Dear colleague,

For a spinless particle of mass $m$ and charge $q$ in a static electromagnetic field, the particle solutions of the Klein--Gordon equation obey a Schr\"odinger equation with the Foldy--Wouthuysen Hamiltonian
\begin{equation}\label{eq:result}
H_{\mathrm{FW}}=m+\frac{\boldsymbol{\pi}^2}{2m}+V-\frac{\boldsymbol{\pi}^4}{8m^3}
+\frac{[\boldsymbol{\pi}^2,[\boldsymbol{\pi}^2,V]]}{32m^4}+O(m^{-5}).
\end{equation}
Here $\hbar=c=1$, $V$ is the potential energy, and $\boldsymbol{\pi}=-i\nabla-q\mathbf{A}$ is the kinetic momentum in the vector potential $\mathbf{A}$. There is no term of order $m^{-2}$, hence no spin--orbit term and no Darwin term proportional to $\nabla^2V/m^2$. For your pionic hydrogen, modelled as a spinless particle bound to a fixed point nucleus of $Z$ elementary charges, the consequence is a $1s$ shift of $-\frac58 m(Z\alpha)^4$, where $\alpha$ is the fine-structure constant. Equation~\eqref{eq:result} follows from a block diagonalisation of the two-component form of the wave equation and, independently, from a factorisation of its second-order form.

\section*{Conventions}

I take $V(\mathbf r)$ and $\mathbf A(\mathbf r)$ to be real, smooth and independent of time, and I write $P=\boldsymbol{\pi}^2$, so that $\boldsymbol{\pi}^4$ means $P^2$. The Klein--Gordon equation with minimal coupling is
\begin{equation}\label{eq:kg}
D^2\psi=(m^2+P)\psi,\qquad D=i\partial_t-V .
\end{equation}
In the scalar product $\langle f|g\rangle=\int f^*g\,d^3r$ the operators $P$ and $V$ are Hermitian, and $P$ is non-negative. The symbol $O(m^{-k})$ counts powers of $1/m$ with $P$ and $V$ held fixed.

Three commutators recur:
\begin{equation}\label{eq:cdef}
C_1=[P,V],\qquad C_2=[C_1,V],\qquad C_3=[C_2,V].
\end{equation}
The operators $C_1$ and $C_3$ are anti-Hermitian, $C_2$ is Hermitian, and $PC_1+C_1P=[P^2,V]$. From $[\boldsymbol{\pi},V]=-i\nabla V$ one finds
\begin{equation}\label{eq:cexp}
C_1=-\nabla^2V-2i\,\nabla V\cdot\boldsymbol{\pi},\qquad
C_2=-2(\nabla V)^2,\qquad C_3=0 .
\end{equation}
I keep $C_3$ in the formulas, so that the algebra holds for any Hermitian pair $P$, $V$ with $P$ non-negative. Transformations are expanded with the Hadamard lemma,
\begin{equation}\label{eq:hadamard}
e^{X}Ye^{-X}=Y+[X,Y]+\tfrac12[X,[X,Y]]+\cdots .
\end{equation}

The normalisation comes from the conserved charge. With $\eta=D\psi$, equation~\eqref{eq:kg} is the pair $i\partial_t\psi=V\psi+\eta$ and $i\partial_t\eta=V\eta+(m^2+P)\psi$. The time derivative of $\langle\psi|\eta\rangle$ is therefore $i\langle\eta|\eta\rangle-i\langle\psi|(m^2+P)\psi\rangle$, which is purely imaginary. It follows that
\begin{equation}\label{eq:charge}
Q=\frac1m\,\mathrm{Re}\,\langle\psi|D\psi\rangle
\end{equation}
is constant in time. Each derivation has to deliver a one-component wave function whose ordinary squared norm is $Q$, together with the Hermitian operator that governs its motion.

\section*{First derivation: block diagonalisation}

The Feshbach--Villars components are
\begin{equation}\label{eq:fvdef}
\varphi=\tfrac12\Bigl(\psi+\frac{D\psi}{m}\Bigr),\qquad
\chi=\tfrac12\Bigl(\psi-\frac{D\psi}{m}\Bigr).
\end{equation}
Their definition gives $D(\varphi+\chi)=m(\varphi-\chi)$, and equation~\eqref{eq:kg} gives $D(\varphi-\chi)=(m+P/m)(\varphi+\chi)$. Adding and subtracting these, you find that the column $\Psi=(\varphi,\chi)^{T}$ obeys
\begin{equation}\label{eq:fv}
i\partial_t\Psi=(K+V)\Psi,\qquad
K=\tau_3\Bigl(m+\frac{P}{2m}+\tau_1\frac{P}{2m}\Bigr).
\end{equation}
The Pauli matrices $\tau_1$ and $\tau_3$ act on the two components and have nothing to do with spin. The charge becomes
\begin{equation}\label{eq:fvcharge}
Q=\langle\varphi|\varphi\rangle-\langle\chi|\chi\rangle=\langle\Psi|\tau_3\Psi\rangle .
\end{equation}

Call an operator even if it commutes with $\tau_3$ and odd if it anticommutes with $\tau_3$. The odd terms couple the two components and are the ones to be removed. If $X$ is Hermitian and odd, then $(e^X)^\dagger\tau_3e^X=\tau_3e^{-X}e^X=\tau_3$, so the map $\Psi\to e^X\Psi$ preserves the form \eqref{eq:fvcharge}. If $X$ is also independent of time, the new Hamiltonian is $e^X(K+V)e^{-X}$. Two such maps suffice.

\paragraph{Diagonalising the kinetic part.}
Define two functions of the operator $P$,
\begin{equation}\label{eq:theta}
\varepsilon=\sqrt{m^2+P},\qquad
\theta=\tfrac14\ln\Bigl(1+\frac{P}{m^2}\Bigr)=\frac{P}{4m^2}-\frac{P^2}{8m^4}+O(m^{-6}).
\end{equation}
Since $e^{2\theta}=\varepsilon/m$, they satisfy $\varepsilon\cosh2\theta=m+P/2m$ and $\varepsilon\sinh2\theta=P/2m$. Hence $K=\tau_3\,\varepsilon\,e^{2\tau_1\theta}$. Moving $e^{\tau_1\theta}$ through $\tau_3$ reverses the sign of its exponent, and so
\begin{equation}\label{eq:kdiag}
e^{\tau_1\theta}Ke^{-\tau_1\theta}=\tau_3\varepsilon
=\tau_3\Bigl(m+\frac{P}{2m}-\frac{P^2}{8m^3}+\frac{P^3}{16m^5}+\cdots\Bigr).
\end{equation}
The same map acts on the potential energy. Because $\tau_1^2=1$, the terms of the series \eqref{eq:hadamard} are alternately even and odd:
\begin{equation}\label{eq:vrot}
e^{\tau_1\theta}Ve^{-\tau_1\theta}=V+\tau_1[\theta,V]+\tfrac12[\theta,[\theta,V]]+O(m^{-6}).
\end{equation}
Inserting the series for $\theta$ gives the transformed Hamiltonian
\begin{equation}\label{eq:h1}
\begin{split}
H_1={}&\tau_3\Bigl(m+\frac{P}{2m}-\frac{P^2}{8m^3}\Bigr)+V+\frac{[P,C_1]}{32m^4}\\
&+\tau_1\Bigl(\frac{C_1}{4m^2}-\frac{[P^2,V]}{8m^4}\Bigr)+O(m^{-5}).
\end{split}
\end{equation}
The coefficient $1/32$ is the factor $1/2$ of the double commutator times the square of the factor $1/4$ in $\theta$. The term of order $m^{-2}$, which contains $\nabla^2V$ by \eqref{eq:cexp}, is odd and so lies outside the diagonal blocks.

\paragraph{Removing the remaining odd terms.}
Transform again with $e^S$, where $S=S_3/m^3+S_4/m^4+S_5/m^5$ and each $S_k$ is odd. For an odd operator $[S_k,\tau_3]=-2\tau_3S_k$, so the commutator of $S$ with the rest energy $m\tau_3$ can cancel odd terms order by order. The odd terms of $H_1+[S,H_1]$ vanish at the orders $m^{-2}$, $m^{-3}$ and $m^{-4}$ if
\begin{equation}\label{eq:sconditions}
\begin{aligned}
2\tau_3S_3&=\tfrac14\tau_1C_1,\\
2\tau_3S_4&=[S_3,V],\\
2\tau_3S_5&=[S_4,V]+\tfrac12[S_3,\tau_3P]-\tfrac18\tau_1[P^2,V].
\end{aligned}
\end{equation}
The first line fixes $S_3$, from which $[S_3,V]=\tau_3\tau_1C_2/8$ and $[S_3,\tau_3P]=-\tau_1[P^2,V]/8$. Solving the lines in turn gives
\begin{equation}\label{eq:s}
S_3=\frac{\tau_3\tau_1C_1}{8},\qquad
S_4=\frac{\tau_1C_2}{16},\qquad
S_5=\frac{\tau_3\tau_1\bigl(C_3-3[P^2,V]\bigr)}{32}.
\end{equation}
The matrix $\tau_3\tau_1$ is anti-Hermitian and multiplies anti-Hermitian operators, while $\tau_1$ and $C_2$ are Hermitian. Thus $S$ is Hermitian and odd, and the charge is preserved.

The commutator of $S$ with an even operator is odd. New even terms therefore begin with the commutator of $S$ with the odd part of $H_1$ and with the double commutator of $S$ with $m\tau_3$. Both start at order $m^{-5}$, where their sum is
\begin{equation}\label{eq:fifth}
\frac{1}{m^5}\Bigl(\tfrac14[S_3,\tau_1C_1]+\tfrac12[S_3,[S_3,\tau_3]]\Bigr)
=\frac{\tau_3C_1^2}{32m^5}.
\end{equation}
The even part of \eqref{eq:h1} is consequently unchanged through order $m^{-4}$:
\begin{equation}\label{eq:h2}
e^SH_1e^{-S}=\tau_3\Bigl(m+\frac{P}{2m}-\frac{P^2}{8m^3}\Bigr)+V+\frac{[P,[P,V]]}{32m^4}+O(m^{-5}).
\end{equation}
To this order a state with a vanishing lower component keeps that form, and by \eqref{eq:fvcharge} its charge is the squared norm of its upper component. The upper block, $\tau_3=+1$, is the Hamiltonian \eqref{eq:result}. Equations~\eqref{eq:kdiag} and \eqref{eq:fifth} also supply the first omitted term of that block, $(2P^3+C_1^2)/(32m^5)$.

\section*{Second derivation: factorising the wave equation}

This route works with the single function $\psi$. I look for a time-independent operator $W$ such that every solution of the first-order equation
\begin{equation}\label{eq:first}
i\partial_t\psi=(V+W)\psi
\end{equation}
also solves \eqref{eq:kg}. For such a solution $D\psi=W\psi$, and a second application of $D$ gives $D^2\psi=W(V+W)\psi-VW\psi$. The initial value of $\psi$ is arbitrary, so $W$ must satisfy the operator Riccati equation
\begin{equation}\label{eq:riccati}
W^2+[W,V]=m^2+P .
\end{equation}

\paragraph{Solving for the particle branch.}
The particle solutions are those for which $W$ begins with $+m$. Insert $W=m+w_0+w_1/m+w_2/m^2+\cdots$ into \eqref{eq:riccati}. The terms of order $m$ give $w_0=0$, and the next four orders give
\begin{equation}\label{eq:recursion}
\begin{aligned}
2w_1&=P,\\
2w_2&=-[w_1,V],\\
2w_3&=-w_1^2-[w_2,V],\\
2w_4&=-w_1w_2-w_2w_1-[w_3,V].
\end{aligned}
\end{equation}
Each line determines one coefficient from the earlier ones. With $PC_1+C_1P=[P^2,V]$ in the last line, the solution is
\begin{equation}\label{eq:w}
w_1=\frac P2,\qquad w_2=-\frac{C_1}{4},\qquad
w_3=\frac{C_2-P^2}{8},\qquad w_4=\frac{[P^2,V]}{8}-\frac{C_3}{16}.
\end{equation}
By \eqref{eq:cexp} the coefficient $w_2$ contains $\nabla^2V/4$, which has the form of a Darwin term. However, $w_2$ and $w_4$ are anti-Hermitian, so $V+W$ does not conserve $\langle\psi|\psi\rangle$. The wave function has to be normalised to the charge before a Hermitian Hamiltonian can be read off.

\paragraph{Normalising to the charge.}
On the solutions of \eqref{eq:first}, the charge \eqref{eq:charge} is $Q=\langle\psi|G\psi\rangle$ with
\begin{equation}\label{eq:metric}
G=\frac{W+W^\dagger}{2m}=1+\frac{w_1}{m^2}+\frac{w_3}{m^4}+O(m^{-6}),
\end{equation}
the anti-Hermitian coefficients having dropped out. Multiplying out the products shows that
\begin{equation}\label{eq:pseudo}
2m\bigl\{G(V+W)-(V+W)^\dagger G\bigr\}
=\bigl(W^2+[W,V]\bigr)-\bigl(W^2+[W,V]\bigr)^\dagger=0,
\end{equation}
where the last step uses \eqref{eq:riccati} and the Hermiticity of $P$. The function $f=G^{1/2}\psi$ therefore has $\langle f|f\rangle=Q$, and it evolves with the Hermitian operator $H'=G^{1/2}(V+W)G^{-1/2}$.

Write $G^{1/2}=e^\Lambda$. The series of the logarithm gives $\Lambda=\Lambda_2/m^2+\Lambda_4/m^4+O(m^{-6})$, with
\begin{equation}\label{eq:lambda}
\Lambda_2=\frac{w_1}{2}=\frac P4,\qquad
\Lambda_4=\frac{w_3}{2}-\frac{w_1^2}{4}=\frac{C_2}{16}-\frac{P^2}{8}.
\end{equation}
The rest energy commutes with $\Lambda$, and the terms $V$ and $P/2m$ pass into $H'$ unchanged. By \eqref{eq:hadamard}, the next three coefficients of $H'$ are
\begin{equation}\label{eq:orders}
\begin{aligned}
m^{-2}:&\quad w_2+[\Lambda_2,V]=0,\\
m^{-3}:&\quad w_3+[\Lambda_2,w_1]=\tfrac18(C_2-P^2),\\
m^{-4}:&\quad w_4+[\Lambda_4,V]+[\Lambda_2,w_2]+\tfrac12[\Lambda_2,[\Lambda_2,V]]=-\tfrac1{32}[P,C_1].
\end{aligned}
\end{equation}
The first line is the cancellation of the apparent Darwin term. In the third line $[\Lambda_4,V]$ cancels $w_4$, and the other two terms are $-[P,C_1]/16$ and $+[P,C_1]/32$. Thus
\begin{equation}\label{eq:hprime}
H'=m+\frac{P}{2m}+V-\frac{P^2}{8m^3}+\frac{C_2}{8m^3}-\frac{[P,C_1]}{32m^4}+O(m^{-5}).
\end{equation}

\paragraph{Fixing the representation.}
The condition $\langle f|f\rangle=Q$ determines $f$ up to a unitary transformation. For real $a$ the operator $T=aC_1/m^3$ is anti-Hermitian, so $e^T$ is unitary. Its commutators with the leading terms of $H'$ are $[T,V]=aC_2/m^3$ and $[T,P/2m]=-a[P,C_1]/2m^4$, and all the other commutators are of order $m^{-6}$ or beyond. The operators $H_a=e^TH'e^{-T}$ form the family
\begin{equation}\label{eq:family}
H_a=m+\frac{P}{2m}+V-\frac{P^2}{8m^3}
+\Bigl(\frac18+a\Bigr)\frac{C_2}{m^3}
-\Bigl(\frac1{32}+\frac a2\Bigr)\frac{[P,C_1]}{m^4}+O(m^{-5}).
\end{equation}
I adopt the convention that the Hamiltonian be linear in $V$ through order $m^{-4}$. Since $C_2$ is quadratic in $V$, this selects $a=-1/8$. The coefficient of the double commutator is then $-1/32+1/16=1/32$, and $H_a$ is the Hamiltonian \eqref{eq:result}.

The level shifts do not depend on this convention. Take a normalised bound eigenstate of $h=P/2m+V$, in which the expectation value of any commutator with $h$ vanishes. Substituting $P=2m(h-V)$ gives $\langle[P,C_1]\rangle=2m\langle C_2\rangle$. The first-order contribution of the two terms of \eqref{eq:family} that contain $a$ is then
\begin{equation}\label{eq:invariant}
\Bigl(\frac18+a-\frac1{16}-a\Bigr)\frac{\langle C_2\rangle}{m^3}
=-\frac{\langle(\nabla V)^2\rangle}{8m^3}
\end{equation}
for every $a$.

\section*{What each route assumes}

Both routes start from equation~\eqref{eq:kg}: one structureless particle, minimally coupled to a prescribed classical field that is static. Both need fields and states smooth enough for the repeated products of $P$ and $V$ to be defined. Both treat the expansion as a formal power series in $1/m$, so neither establishes its convergence. The magnetic field enters through $P$, and neither route expands separately in $\mathbf A$.

The first route assumes that the functions $\varepsilon$ and $\theta$ of $P$ exist, which the spectral theorem ensures for a self-adjoint, non-negative $P$. Its first transformation is then available in closed form. Its second transformation assumes that the separation $2m$ of the two blocks is the dominant energy, because each line of \eqref{eq:sconditions} divides by that separation and treats $P/2m$ and the commutators with $V$ as corrections. The time independence of the field is used when the time derivatives of $\theta$ and $S$ are set to zero. The representation is fixed by the choice of odd generators. This route keeps both blocks, and \eqref{eq:h2} shows that the lower one is $-H_{\mathrm{FW}}$ with $V$ replaced by $-V$.

The second route assumes that the particle solutions obey a closed first-order equation, with an operator $W$ that has a power series beginning with $+m$. Given that beginning, the recursion \eqref{eq:recursion} leaves no freedom. The time independence of the field is used when $\partial_t$ is moved past $W$, $G$ and $T$. The route also needs $G$ to be positive, so that its Hermitian square root exists; as a formal series this holds because $G$ begins with $1$. It makes no use of the second block, and it needs the convention of linearity in $V$ to pick one member of the family \eqref{eq:family}. The coefficient $1/32$ thus belongs to a stated representation, whereas the term $-P^2/8m^3$, the absence of a term of order $m^{-2}$ and the shift \eqref{eq:invariant} are common to the whole family.

\section*{The $1s$ shift in a model of pionic hydrogen}

The model is a spinless point particle with one negative elementary charge, bound to a fixed point nucleus by the Coulomb potential and by no other interaction. Thus $\mathbf A=0$ and $V=-\gamma/r$, with $\gamma=Z\alpha$. The ground state of $h$ and its energy are
\begin{equation}\label{eq:ground}
f_0=\sqrt{\frac{(m\gamma)^3}{\pi}}\;e^{-m\gamma r},\qquad E_0=-\tfrac12m\gamma^2 .
\end{equation}
With lengths measured in units of $1/m\gamma$, the operator $P$ scales as $m^2\gamma^2$ and $V$ as $m\gamma^2$. On dimensional grounds a term with $j$ factors $P$ and $k$ factors $V$ carries the coefficient $m^{1-2j-k}$, so it scales as $m\gamma^{2(j+k)}$. Terms of order $m^{-4}$ and beyond have $2j+k\ge5$, hence $j+k\ge3$, and carry at least six powers of $\gamma$. The term of order $\gamma^4$ is therefore $-P^2/8m^3$.

I take the expectation value of $P^2$ to be the squared norm of $Pf_0=2m(E_0-V)f_0$, which is finite. With $\langle V\rangle=-m\gamma^2$ and $\langle V^2\rangle=2m^2\gamma^4$, first-order perturbation theory gives
\begin{equation}\label{eq:shift}
\Delta E_{1s}=-\frac{\langle(E_0-V)^2\rangle}{2m}
=-\frac{m\gamma^4}{2}\Bigl(\frac14-1+2\Bigr)=-\frac58\,m\gamma^4 .
\end{equation}

The Coulomb potential violates the premise of smoothness at the origin. In the $1s$ state the expectation value in \eqref{eq:invariant} contains $\int dr/r^2$ and diverges there, so the counting of powers does not by itself justify \eqref{eq:shift}. A direct solution of \eqref{eq:kg} does. For a spherically symmetric state $\psi=e^{-iEt}u(r)/r$ the equation reads
\begin{equation}\label{eq:radial}
u''+\Bigl[\Bigl(E+\frac{\gamma}{r}\Bigr)^2-m^2\Bigr]u=0 .
\end{equation}
Insert the nodeless function $u=r^se^{-\kappa r}$. The coefficients of $r^{-2}$, $r^{-1}$ and $r^0$ in the resulting condition give
\begin{equation}\label{eq:conditions}
s(1-s)=\gamma^2,\qquad \kappa s=E\gamma,\qquad \kappa^2=m^2-E^2 .
\end{equation}
I assume $\gamma<1/2$ and take, as the boundary condition at the origin, the root $s=\frac12+\sqrt{\frac14-\gamma^2}$, which tends to the Schr\"odinger value $1$ as $\gamma\to0$. Eliminating $\kappa$ gives $E^2(s^2+\gamma^2)=m^2s^2$. Since $s^2+\gamma^2=s$, the energy is
\begin{equation}\label{eq:closed}
E=m\sqrt s=m\Bigl(1-\frac{\gamma^2}{2}-\frac{5\gamma^4}{8}-\frac{21\gamma^6}{16}-\cdots\Bigr).
\end{equation}
The fourth-order term confirms \eqref{eq:shift}, and the next term is of order $\gamma^6$.

This solution also tests the absence of the Darwin term. Because $\nabla^2V=4\pi\gamma\,\delta^3(\mathbf r)$, a term $b\,\nabla^2V/m^2$ added to \eqref{eq:result} would shift the $1s$ level by
\begin{equation}\label{eq:darwin}
\frac{4\pi b\gamma\,|f_0(0)|^2}{m^2}=4b\,m\gamma^4 .
\end{equation}
Agreement with \eqref{eq:closed} requires $b=0$.

For numbers, take $Z=1$ and an assumed rest energy of 140 MeV; the values that follow are those of this model. The Schr\"odinger binding energy is 3727.595 eV, and the shift \eqref{eq:shift} lowers the level by 0.248 eV. A Darwin term with $b=1/8$ would reduce this lowering to 0.0496 eV, one fifth of its value. The closed form \eqref{eq:closed} gives the binding energy $m-E=m\gamma^2/[s(1+\sqrt s)]$, which is 3727.843 eV. All orders beyond $(Z\alpha)^4$ together thus lower the level by a further 0.0278 meV, or 0.011 percent of the shift obtained from \eqref{eq:result}.

The plot below shows the lowering of the $1s$ level from its Schr\"odinger value, $m+E_0-E$, against $\gamma$, in units of $m\gamma^4$ so that the mass drops out. At weak coupling, which includes $Z=1$ at $\gamma=0.00730$, the closed form \eqref{eq:closed} settles on the value $5/8$ of \eqref{eq:shift}, far from the value $1/8$ that a Darwin term with $b=1/8$ would leave. The term of order $\gamma^6$ accounts for the initial rise above $5/8$, but falls well short of the closed form as $\gamma$ approaches $1/2$.

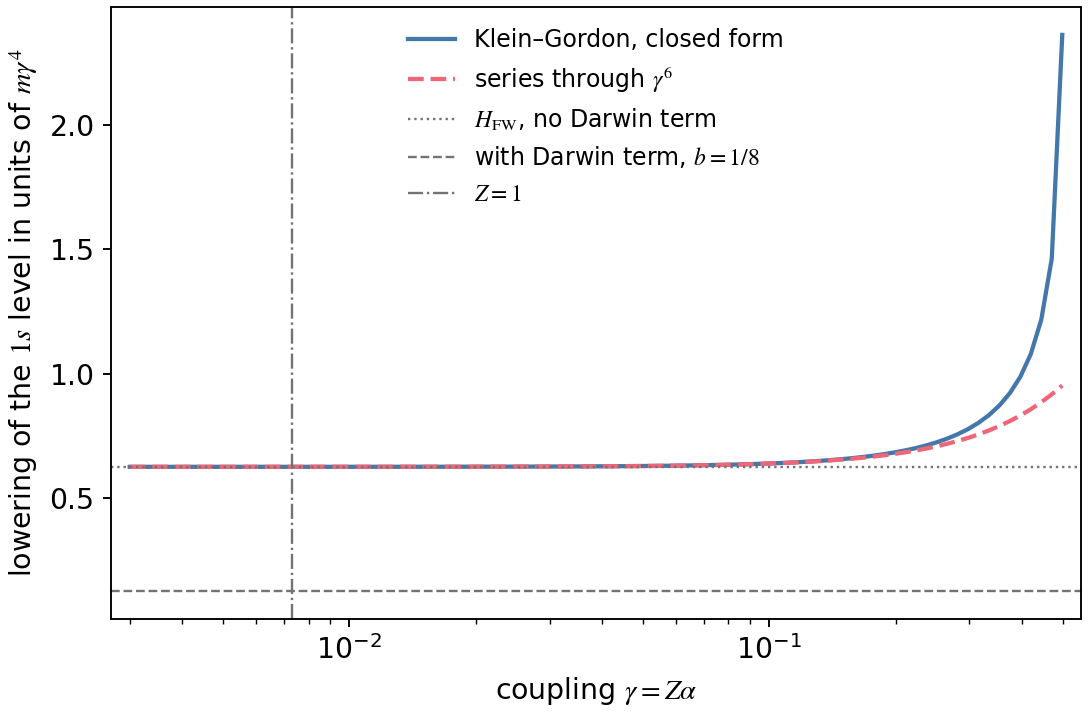

With best wishes,\\
your colleague in theory